# Unequal stresses in a (110) germanium layer under thermal mismatch

A germanium layer with a (110) surface is bonded to a thick substrate and cooled. Both in-plane directions receive the same strain $e$, yet the stresses along $[001]$ and $[1\bar10]$ differ. The task is to find both stresses.

## Premises and conventions

- The layer is a uniform, linearly elastic cubic crystal with a positive definite stiffness. Its top surface is free of traction.
- The substrate expands equally in all in-plane directions and is taken as too thick to be deformed by the layer.
- Tensile stress and extension are positive. Shear strain is the tensor component, so $\sigma_{xy}=2c_{44}\varepsilon_{xy}$ in the cube axes $x,y,z$.
- The film axes are $1=[1\bar10]$, $2=[001]$ and $3=[110]$, the film normal. A single index marks a normal component: $\sigma_3$ is the normal stress along axis 3.

Three abbreviations shorten the algebra:

$$K=c_{11}+2c_{12},\qquad D=c_{11}+c_{12}+2c_{44},\qquad Q=\tfrac12(c_{11}+c_{12}-2c_{44}).$$

For germanium, $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $c_{44}$ = 67 GPa (compiled values, Råsander 2015, temperature not stated). They are taken to apply at the final temperature.

The layer is free of stress at 800 K and is cooled to 300 K. Its linear expansion is 5.7 ppm/K (compiled value at 293 K, Kaye and Laby Online), taken as constant over this interval. The model substrate has an assumed expansion of 2.5 ppm/K. To first order in the thermal strains,

$$e=(\alpha_\text{film}-\alpha_\text{sub})(T_0-T_1),$$

which is 0.160 percent. The layer would shrink more than the substrate allows, so $e$ is positive.

## An attempt that is wrong

**The following derivation contains an error, and its results are wrong.** The superscript w marks them.

The free surface requires $\sigma_3=0$. The attempt writes the normal stress as

$$\sigma_3=c_{11}\varepsilon_3+Q\,e+c_{12}\,e=0 \qquad\text{(wrong)}$$

and solves for the normal strain:

$$\varepsilon_3^{\,\text w}=-\frac{c_{11}+3c_{12}-2c_{44}}{2c_{11}}\,e .$$

It then inserts this strain into the two in-plane stresses:

$$\sigma_1^{\,\text w}=\left(\tfrac12D+c_{12}\right)e+Q\,\varepsilon_3^{\,\text w},\qquad
\sigma_2^{\,\text w}=(c_{11}+c_{12})\,e+c_{12}\,\varepsilon_3^{\,\text w}.$$

For the model layer this gives 307 MPa along $[1\bar10]$ and 242 MPa along $[001]$.

## The symptom

Apply the same strain $e$ along all three film axes. This strain is $e$ times the unit matrix, which no rotation changes. A cubic crystal answers it with the stress $Ke$ in every direction. The three coefficients in each normal-stress equation must therefore add up to $K$.

| Equation | Sum of coefficients | Value for germanium (GPa) |
|---|---|---|
| $\sigma_1$ | $\tfrac12D+c_{12}+Q=K$ | 225 |
| $\sigma_2$ | $c_{12}+c_{11}+c_{12}=K$ | 225 |
| $\sigma_3$, wrong | $Q+c_{12}+c_{11}\neq K$ | 198 |

The third sum misses $K$ by

$$Q+c_{12}+c_{11}-K=\tfrac12(c_{11}-c_{12}-2c_{44}).$$

This difference vanishes for an isotropic solid, where $c_{11}-c_{12}=2c_{44}$. A test with isotropic constants would therefore let the error pass.

## The faulty line

The fault is the term $c_{11}\varepsilon_3$ in the equation for $\sigma_3$. The constant $c_{11}$ is the stiffness along a cube edge, but the film normal is a face diagonal.

To find the right coefficient, stretch the crystal along $[110]$ alone by $\varepsilon_3$. With the unit normal $\mathbf n=(1,1,0)/\sqrt2$, the strain matrix is $\varepsilon_3\,\mathbf n\mathbf n^{\mathsf T}$. In cube axes this means

$$\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=\tfrac12\varepsilon_3,\qquad \varepsilon_{zz}=\varepsilon_{xz}=\varepsilon_{yz}=0.$$

Hooke's law then gives

$$\sigma_{xx}=\sigma_{yy}=\tfrac12(c_{11}+c_{12})\varepsilon_3,\qquad \sigma_{xy}=c_{44}\varepsilon_3,\qquad \sigma_{zz}=c_{12}\varepsilon_3 .$$

Projecting onto the film axes yields

$$\sigma_3=\sigma_{xx}+\sigma_{xy}=\tfrac12D\,\varepsilon_3,\qquad
\sigma_1=\sigma_{xx}-\sigma_{xy}=Q\,\varepsilon_3,\qquad
\sigma_2=c_{12}\,\varepsilon_3 .$$

The stiffness along the normal is $D/2$, which is 156 GPa for germanium instead of 129 GPa. With $D/2$ in place of $c_{11}$, the third row also adds up to $K$.

## The mended derivation

Split the film strain into a uniform part and an extra stretch $d=\varepsilon_3-e$ along the normal:

$$\boldsymbol\varepsilon=e\,\mathbf 1+d\,\mathbf n\mathbf n^{\mathsf T}.$$

The first part produces the stress $Ke$ in every direction. The second produces the stresses just found, with $d$ in place of $\varepsilon_3$. Hence

$$\sigma_3=Ke+\tfrac12D\,d=0\quad\Rightarrow\quad d=-\frac{2K}{D}\,e .$$

The shear stresses between the film axes are zero, because $\sigma_{xx}=\sigma_{yy}$ and $\sigma_{xz}=\sigma_{yz}=0$. The whole surface traction thus vanishes. For a positive definite stiffness, the three traction conditions fix the three strain components that involve the normal uniquely, so this is the solution.

The normal strain is

$$\varepsilon_3=e+d=-\frac{c_{11}+3c_{12}-2c_{44}}{D}\,e .$$

Along $[001]$ the stress is

$$\sigma_2=Ke+c_{12}d=Ke\,\frac{D-2c_{12}}{D},$$

and along $[1\bar10]$ it is

$$\sigma_1=Ke+Q\,d=Ke\,\frac{D-2Q}{D}.$$

Since $D-2c_{12}=c_{11}-c_{12}+2c_{44}$ and $D-2Q=4c_{44}$, the result is

$$\boxed{\;\sigma_{[001]}=\frac{e\,(c_{11}+2c_{12})(c_{11}-c_{12}+2c_{44})}{c_{11}+c_{12}+2c_{44}},\qquad
\sigma_{[1\bar10]}=\frac{4e\,c_{44}(c_{11}+2c_{12})}{c_{11}+c_{12}+2c_{44}}\;}$$

Their ratio is

$$\frac{\sigma_{[1\bar10]}}{\sigma_{[001]}}=\frac{4c_{44}}{c_{11}-c_{12}+2c_{44}} .$$

It equals 1 for an isotropic solid and exceeds 1 when $2c_{44}>c_{11}-c_{12}$. The germanium constants meet this inequality and give a ratio of 1.25. The larger stress therefore acts along $[1\bar10]$.

The comparison of the ratio with 1 can be followed by plotting both stresses against $c_{44}$, with $c_{11}$ = 129 GPa, $c_{12}$ = 48 GPa and $e$ = 0.160 percent held fixed. The curves cross at the isotropic value $c_{44}=(c_{11}-c_{12})/2$, which is 40.5 GPa. Below it the larger stress acts along $[001]$, and above it, where germanium lies, along $[1\bar10]$.

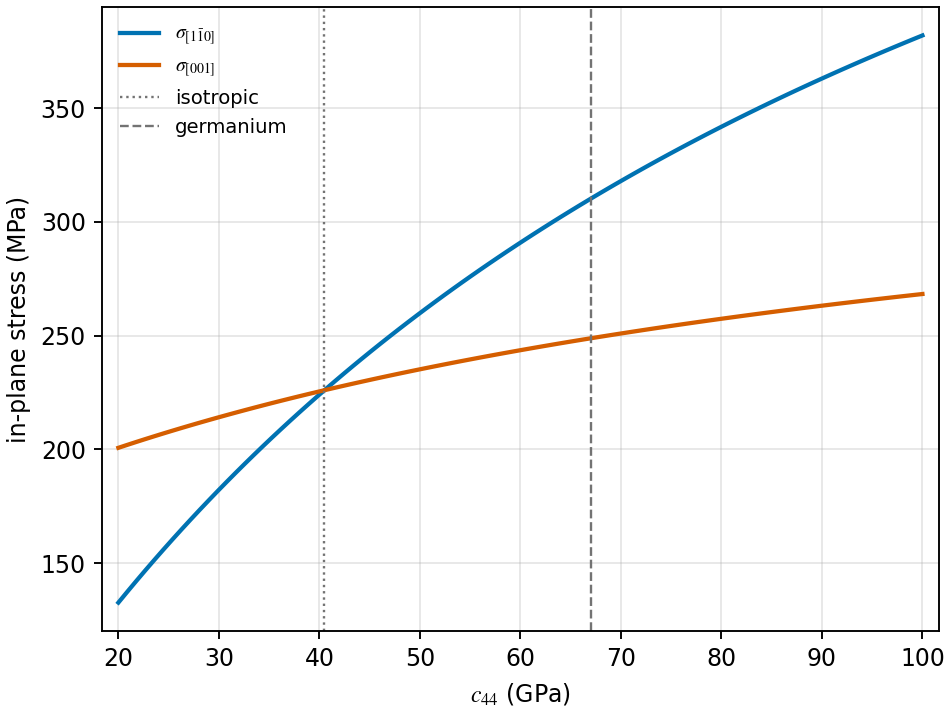

## The size of the error

The faulty strain has $2c_{11}$ in its denominator where $D$ belongs, so

$$\frac{\varepsilon_3^{\,\text w}}{\varepsilon_3}=\frac{D}{2c_{11}} .$$

The in-plane stresses inherit the strain error through their coupling to the normal:

$$\sigma_1^{\,\text w}-\sigma_1=Q\,(\varepsilon_3^{\,\text w}-\varepsilon_3),\qquad
\sigma_2^{\,\text w}-\sigma_2=c_{12}\,(\varepsilon_3^{\,\text w}-\varepsilon_3).$$

The values below belong to the model, since they rest on the assumed substrate expansion. The relative errors do not depend on it, because $e$ cancels.

| Quantity | Wrong | Mended | Relative error (percent) |
|---|---|---|---|
| Normal strain $\varepsilon_3$ (percent) | −0.0862 | −0.0715 | 20.5 |
| $\sigma_{[001]}$ (MPa) | 242 | 249 | −2.83 |
| $\sigma_{[1\bar10]}$ (MPa) | 307 | 310 | −1.02 |
| $\sigma_{[1\bar10]}-\sigma_{[001]}$ (MPa) | 65.2 | 61.4 | 6.35 |

The relative error is larger in the normal strain than in either stress. A layer forced to the faulty normal strain would need a surface traction of

$$\tfrac12D\,(\varepsilon_3^{\,\text w}-\varepsilon_3),$$

which is −22.8 MPa. The free surface supplies none, so the faulty strain violates the very condition from which it was meant to follow.